## Appendix: Sign change of the anode fall on alumina-coated shields

### Problem

A dc magnetron with an aluminium target runs in argon and oxygen. Its grounded metal shields are the anode. Alumina grows on them and insulates an increasing part of their surface, so the discharge current has to pass through the metal that is still exposed. Find the exposed area at which the potential difference between plasma and anode changes sign, and follow the discharge up to and beyond that point.

**Data of the exercise**

| Quantity | Symbol | Value |
|---|---|---|
| Discharge current | $I$ | 5 A |
| Electron density near the shields | $n$ | 10¹⁶ m⁻³ |
| Electron temperature in volts | $T_e$ | 3 V |
| Exposed area of the clean shields | $A_c$ | 1000 cm² |
| Exposed area late in the run | $A_f$ | 60 cm² |
| Alumina thickness for part (f) | $d$ | 100 nm |

Two further parameters belong to the model: an assumed covering time $\tau$ = 20000 s, and an assumed ion current density $j_i$ = 3 A/m² at every surface that faces the plasma. The ion current enters in parts (e) and (f); parts (a) to (d) set it to zero.

**Questions**

(a) Derive the relation between the current and the potential difference for an anode that repels electrons.

(b) Find the exposed area $A_0$ at which this difference vanishes.

(c) Find the plasma potential for clean shields and the time after which it reaches zero.

(d) Show what has to change when the exposed area is $A_f$.

(e) Correct the results for the ion current.

(f) Find the voltage across the alumina.

### Conventions and premises

The anode fall is described by

$$V = V_p - V_a ,$$

where $V_p$ is the plasma potential and $V_a$ the anode potential. For $V>0$ the anode repels electrons; for $V<0$ it attracts them. The shields are grounded, so $V_a=0$ and $V$ is also the plasma potential with respect to ground.

The current $I$ is counted positive when net negative charge flows from the plasma to the anode. The symbol $e$ is the positive elementary charge and $m$ the electron mass. With $T_e$ in volts, the thermal energy of the electrons is $eT_e$.

The premises are as follows.

1. Electrons that approach the shields have the velocity distribution of a Maxwellian of density $n$ and temperature $T_e$.
2. The sheath is thin compared with each exposed patch, so it is treated as planar. Electrons cross it without collisions, and none are created in it.
3. The magnetic field at the shields does not alter the electron flux to them.
4. Exposed metal absorbs every electron that reaches it and emits none. The alumina passes no dc current.
5. $I$, $n$ and $T_e$ stay constant while the exposed area $A$ shrinks, unless a change is stated.

### Solution

#### (a) Current to an electron-repelling anode

Let $u$ be the velocity component towards the anode. Its distribution is

$$f(u)=n\sqrt{\frac{m}{2\pi eT_e}}\;\exp\!\left(-\frac{mu^2}{2eT_e}\right).$$

In a planar sheath the force acts along the surface normal alone. An electron therefore reaches the metal if its normal kinetic energy covers the potential step:

$$\tfrac12 mu^2\ge eV ,\qquad u\ge u_{\min}=\sqrt{\frac{2eV}{m}} .$$

The collected flux is the integral of $u f(u)$ above this limit:

$$\Gamma=\int_{u_{\min}}^{\infty}u f(u)\,du
= n\sqrt{\frac{eT_e}{2\pi m}}\;\exp\!\left(-\frac{V}{T_e}\right).$$

The mean speed of a three-dimensional Maxwellian is

$$\bar v=\sqrt{\frac{8eT_e}{\pi m}} ,$$

and hence $\sqrt{eT_e/(2\pi m)}=\bar v/4$. The electron current density that arrives at the sheath is

$$j_r=\frac{e n\bar v}{4},$$

and the current collected on the exposed area is

$$I=j_rA\,\exp\!\left(-\frac{V}{T_e}\right),\qquad V\ge 0 .$$

Solving for the potential difference gives

$$V=T_e\ln\frac{j_rA}{I}=T_e\ln\frac{e n\bar vA}{4I},\qquad j_rA\ge I .$$

The condition on the right is part of the result. It expresses the requirement $V\ge0$ under which the lower limit $u_{\min}$ was set.

For the given temperature, the units under the root of $\bar v$ are J/kg = m²/s², and the mean speed is

$\bar v$ = 1.16 × 10⁶ m/s.

The arriving current density has the units C · m⁻³ · m/s = A/m²:

$j_r$ = (1.60 × 10⁻¹⁹ C)(10¹⁶ m⁻³)(1.16 × 10⁶ m/s)/4 = 464 A/m².

#### (b) Exposed area at the sign change

Setting $V=0$ makes the argument of the logarithm equal to one:

$$A_0=\frac{I}{j_r}=\frac{4I}{e n\bar v}=\frac{I}{en}\sqrt{\frac{2\pi m}{eT_e}} .$$

With the data,

$A_0$ = (5 A)/(464 A/m²) = 0.0108 m² = 108 cm².

At this point the insulated fraction of the shields is

$1-A_0/A_c$ = 89.2 %.

The potential difference can now be written as

$$V=T_e\ln\frac{A}{A_0},\qquad A\ge A_0 .$$

The last form of $A_0$ shows how the threshold scales. It is proportional to the current and inversely proportional to $n\sqrt{T_e}$. If the density near the shields rises in proportion to the current at fixed $T_e$, the ratio $I/n$ is constant and $A_0$ does not depend on the current.

#### (c) Clean shields and time to the sign change

For $A=A_c$,

$V_c$ = (3 V) ln[(1000 cm²)/(108 cm²)] = 6.69 V.

The plasma thus lies above ground by this amount when the shields are clean.

For the growth of the coating, the model gives each exposed element of area the same rate $1/\tau$ of being covered. Then

$$\frac{dA}{dt}=-\frac{A}{\tau},\qquad A(t)=A_c\,e^{-t/\tau}.$$

In this solution for $A(t)$, $e^{-t/\tau}$ denotes the exponential function. Inserting it into the potential difference gives

$$V(t)=T_e\left(\ln\frac{A_c}{A_0}-\frac{t}{\tau}\right).$$

An exponential loss of area therefore produces a linear fall of the plasma potential, with slope

$-T_e/\tau$ = −(3 V)/(20000 s) = −1.50 × 10⁻⁴ V/s.

The potential reaches zero at

$$t_0=\tau\ln\frac{A_c}{A_0},$$

which gives

$t_0$ = (20000 s) ln[(1000 cm²)/(108 cm²)] = 4.46 × 10⁴ s.

This time rests on the assumed $\tau$ and is a result of the model.

#### (d) Exposed area below the threshold

The late exposed area, 60 cm², is smaller than $A_0$. For $V\ge0$ the exponential factor is at most one, so the collected current is at most

$j_rA_f$ = (464 A/m²)(0.00600 m²) = 2.79 A.

The discharge requires 5 A. The deficit is 2.21 A, and no electron-repelling or zero fall can supply it at the given $n$ and $T_e$. Positive ions that reach the metal carry current of the opposite sign, so they would enlarge the deficit. Under unchanged plasma conditions the anode must therefore attract electrons: $V<0$, with the plasma below ground.

The sign of the fall is a necessary condition, but it does not by itself provide the current. For $V<0$, every electron that moves towards a planar anode reaches it. The lower limit of the flux integral is then zero, whatever the magnitude of $V$, and the current stays at $j_rA_f$. Two changes can close the gap.

**A larger collecting surface.** The premise of a thin planar sheath is given up, and the edge of the attracting sheath bulges into the plasma. Let its area be $A_s$. At most $j_r$ crosses each unit of this area, so

$$I\le j_rA_s,\qquad A_s\ge\frac{I}{j_r}=A_0 .$$

The sheath edge must exceed the exposed metal area by a factor of at least

$A_0/A_f$ = 1.79.

**A denser plasma at the anode.** At fixed $T_e$ the threshold area is inversely proportional to $n$. It drops to $A_f$ when the density becomes

$nA_0/A_f$ = (10¹⁶ m⁻³)(1.79) = 1.79 × 10¹⁶ m⁻³.

At that density the planar anode carries the full current with $V=0$, and the attracting fall is no longer required.

The logarithm of part (a) must not be continued below $A_0$. At $A_f$ it would return −1.75 V. This number corresponds to $\exp(-V/T_e)=A_0/A_f$, that is, to 1.79 collected electrons for each electron that arrives. The magnitude of the attracting fall follows instead from the dependence of $A_s$ on $V$, which requires a model of the sheath's shape.

#### (e) Correction for the ion current

Ions that reach the exposed metal subtract from the electron current. With a constant ion current density $j_i$, smaller than $j_r$, the balance is

$$I=j_rA\,\exp\!\left(-\frac{V}{T_e}\right)-j_iA ,$$

and therefore

$$V=T_e\ln\frac{j_rA}{I+j_iA}.$$

For clean shields the ion current is

$j_iA_c$ = (3 A/m²)(0.100 m²) = 0.300 A,

and the plasma potential becomes

$V$ = (3 V) ln[(46.4 A)/(5.30 A)] = 6.51 V.

The ion current lowers the result of part (c) by

$$T_e\ln\!\left(1+\frac{j_iA}{I}\right),$$

which is 0.175 V here. Setting $V=0$ in the corrected balance gives the corrected threshold

$$A_0^{+}=\frac{I}{j_r-j_i},$$

or

$A_0^{+}$ = (5 A)/(461 A/m²) = 108.4 cm²,

compared with $A_0$ = 107.7 cm² without ions. The relative increase is $j_i/(j_r-j_i)$ = 0.650 %.

The two expressions for $V$ differ in their limit for large areas. The expression without ions grows without bound. The corrected one approaches

$$V_f=T_e\ln\frac{j_r}{j_i},$$

which is the potential difference at which a surface draws no net current.

#### (f) Voltage across the alumina

The plasma-side surface of the alumina receives the same incoming electrons and the same ion current density as the metal. It is taken to absorb all arriving electrons and to emit none. Since no dc current passes through the film, the two currents balance at its surface:

$$j_r\exp\!\left(-\frac{V_p-V_s}{T_e}\right)=j_i,\qquad V_p-V_s=V_f ,$$

where $V_s$ is the potential of that surface. For the given values,

$V_f$ = (3 V) ln[(464 A/m²)/(3 A/m²)] = 15.1 V.

The metal beneath the film is at $V_a=0$. The voltage across the film, counted from the metal to the plasma-side surface, is

$$U=V_a-V_s=V_f-V=T_e\ln\!\left(1+\frac{I}{j_iA}\right).$$

It is positive, so the plasma-side surface is negative with respect to the shield. It also grows as the exposed area shrinks. For nearly clean shields, with $A$ set to $A_c$, it is

$U$ = (3 V) ln[1 + (5 A)/(0.300 A)] = 8.62 V.

At the corrected sign change $V=0$, and the voltage reaches $U=V_f$. In a film of thickness 100 nm without space charge, the field is uniform and equals

$U/d$ = (15.1 V)/(100 nm) = 0.151 V/nm.

### Course of the run

The table collects the results for successive halvings of the exposed area and for the corrected sign change. The first potential column leaves out the ion current; the second includes it.

| $A/A_c$ | $A$ (cm²) | $t$ (s) | $V$ without ions (V) | $V$ with ions (V) | $U$ across alumina (V) |
|---|---|---|---|---|---|
| 1 | 1000 | 0 | 6.69 | 6.51 | 8.62 |
| 1/2 | 500 | 1.39 × 10⁴ | 4.61 | 4.52 | 10.6 |
| 1/4 | 250 | 2.77 × 10⁴ | 2.53 | 2.48 | 12.6 |
| 1/8 | 125 | 4.16 × 10⁴ | 0.447 | 0.425 | 14.7 |
| 0.108 | 108 | 4.44 × 10⁴ | 0.0194 | 0 | 15.1 |

Without ions, each halving lowers the plasma potential by $T_e\ln2$ = 2.08 V. With ions the step is smaller, because the ion current to the metal shrinks together with the exposed area.

How do the plasma potential and the voltage across the alumina change while the coating grows? Both are plotted against time up to the corrected sign change, with $A=A_c\,e^{-t/\tau}$ and with $I$ = 5 A, $n$ = 10¹⁶ m⁻³, $T_e$ = 3 V, $A_c$ = 1000 cm², $\tau$ = 20000 s and $j_i$ = 3 A/m² held fixed. The plasma potential with ions stays slightly below the straight line without ions and falls to zero at 4.44 × 10⁴ s, where $U$ reaches $V_f$ = 15.1 V.

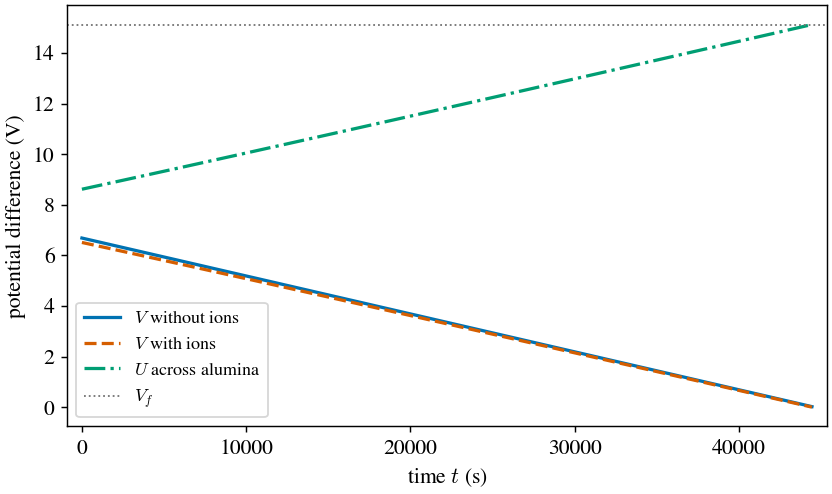

### Result

Without the ion current, the anode fall changes sign at

$$A_0=\frac{4I}{e n\bar v},$$

which is 108 cm² for the given discharge. Above this area the plasma is positive with respect to the shields by $T_e\ln(A/A_0)$. Below it, at unchanged $n$ and $T_e$, the anode has to attract electrons through a sheath edge whose area is at least $A_0$.